A model of molecular collisions can demand that a molecule gain energy with a probability greater than one. The demand comes from detailed balance, and it is confined to one block of low energies. The figure shows this for 20 oscillators with quanta of 0.05 eV, whose density of states is smoothed to $\rho\propto(E+0.5\ \text{eV})^{19}$. Below, I prove why the block has a single upper edge, why that edge lies to the left of the black diamonds, and how steeply each curve in (b) must pass through one.

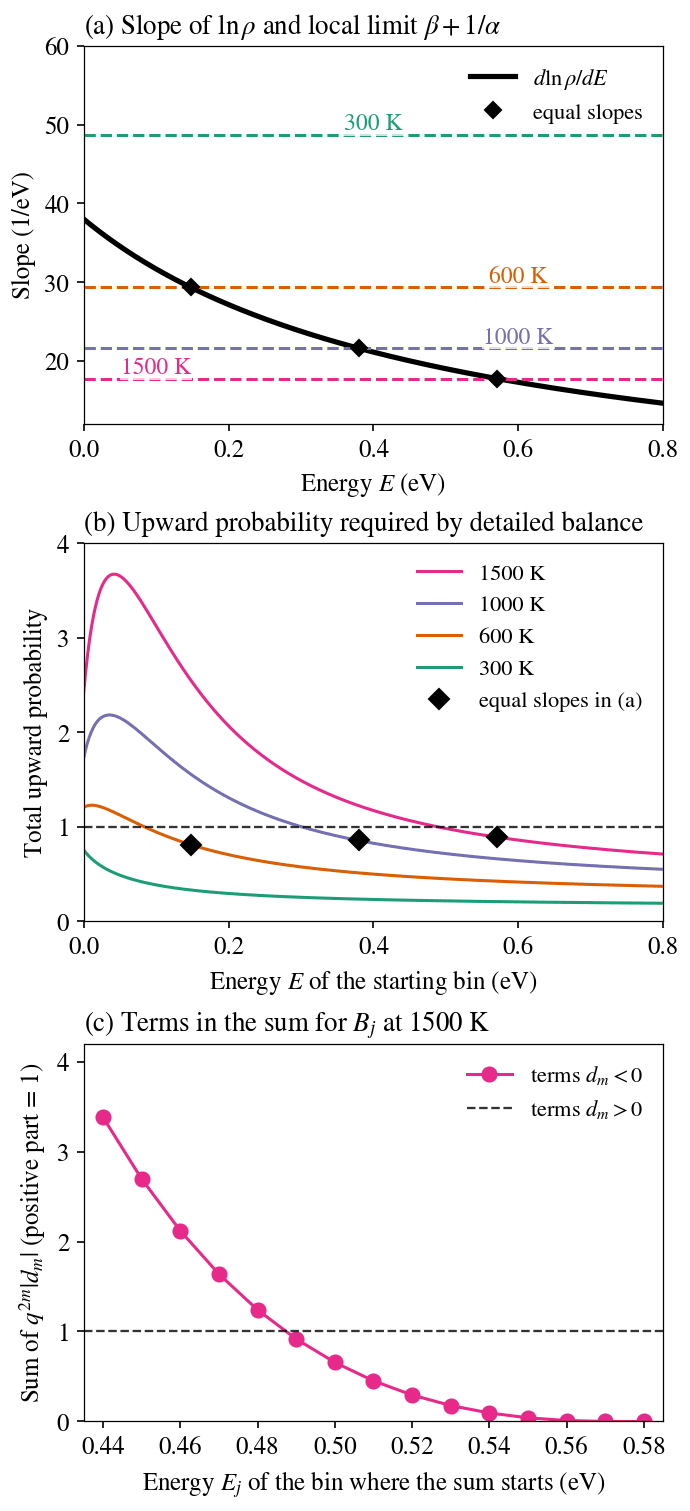

**Setting.** Energy is divided into bins $E_j=j\delta$ with $\delta=0.01$ eV and equilibrium weights $f_j=\rho_je^{-\beta E_j}$, where $\beta=1/k_BT$. A collision takes bin $j$ to a bin $i\le j$ with probability $C_jq^{\,j-i}$, where $q=e^{-\delta/\alpha}$ and $\alpha=0.1$ eV. Detailed balance then fixes the upward moves, whose total probability is

$$u_j=\frac1{f_j}\sum_{i>j}q^{\,i-j}C_if_i .$$

All probabilities out of a bin must add up to one, so $S_jC_j+u_j=1$ with $S_j=1+q+\dots+q^j$. Hence $u_j>1$ means $C_j<0$: the model has asked for negative probabilities.

**One step down the ladder.** Split off the term $i=j+1$ and replace $C_{j+1}$ by $(1-u_{j+1})/S_{j+1}$:

$$u_j=R_j\left[\Big(1-\frac1{S_{j+1}}\Big)u_{j+1}+\frac1{S_{j+1}}\cdot 1\right],\qquad R_j=\frac{q f_{j+1}}{f_j}.$$

The bracket is a weighted mean of $u_{j+1}$ and 1, so it lies on the same side of one as $u_{j+1}$. Only the factor $R_j$ can carry $u$ across. For small steps,

$$\ln R_j\simeq\delta\left[\frac{d\ln\rho}{dE}-\Big(\beta+\frac1\alpha\Big)\right],$$

which is $\delta$ times the height of the black curve above the dashed line in (a).

**Why there is one block.** Start at the top bin, where no upward moves exist and $u=0$. While the black curve lies below the dashed line, $R_j<1$, and each step down takes a value below one to another value below one. So $u<1$ all the way down to the diamond, and at the diamond itself.

Farther down, $R_j>1$, and $u$ may climb past one. Once it has done so, the bracket exceeds one and so does $R_j$, so every lower bin stays above one. The block therefore reaches to the ground state and has a single edge, below the diamond. $\blacksquare$

The left end of (b) puts this to a hard test. Going down in energy, the magenta curve passes a maximum and then drops sharply, yet it stops well above one. The drop comes from the weighted mean. In the lowest bins $S_{j+1}$ is small and the pull towards one is strong: in the last step, $S_1=1.905$, so the bracket keeps only $1-1/1.905=0.475$ of the excess over one. A mean can shrink the excess but cannot reverse its sign.

**The slope at the edge.** Set $u_{j+1}=1$. The bracket is then exactly one, $u_j=R_j$, and for small steps

$$\left.\frac{du}{dE}\right|_{u=1}=\Big(\beta+\frac1\alpha\Big)-\frac{d\ln\rho}{dE}.$$

The slope of a curve in (b), where it meets the horizontal line, is thus a vertical distance in (a).

Take 1500 K. Read the energy at which the magenta curve meets the line in (b), and insert it in $d\ln\rho/dE=19/(E+0.5\ \text{eV})$. Compared with the magenta level in (a), the predicted slope is about $-1.5\ \text{eV}^{-1}$. In (b) the curve falls from about 1.17 at 0.40 eV to 0.89 at its diamond, at 0.57 eV:

$$\frac{0.89-1.17}{0.57-0.40}\approx-1.6\ \text{eV}^{-1}.$$

That agrees within the reading error and the finite step. The same construction at 600 K gives a distance in (a) about twice as large, and the orange curve does cut the line more steeply than the magenta one, although its maximum is far lower.

At 300 K the black curve never reaches the dashed line, so $R_j<1$ throughout and the block vanishes. This verdict belongs to the smooth density. The exact number of oscillator states rises more steeply just above the ground state, and on a grid of one quantum it leaves $C_0$ negative even at 300 K.

**How far below the diamond?** Written for $C_j$, the step reads $f_jC_j=d_j+q^2f_{j+1}C_{j+1}$, with $d_j=f_j(1-R_j)/S_j$. Repeated up to the top, it makes $f_jC_j$ a sum of terms $q^{2(m-j)}d_m$, positive above the diamond and negative below it. Panel (c) weighs the two groups at 1500 K. Just below the diamond $R_m$ barely exceeds one, so the negative terms start almost from nothing; at 0.52 eV they have used up only about 0.3 of the positive reserve. Find the two neighbouring points between which the reserve runs out: the magenta curve in (b) crosses one between the same two energies.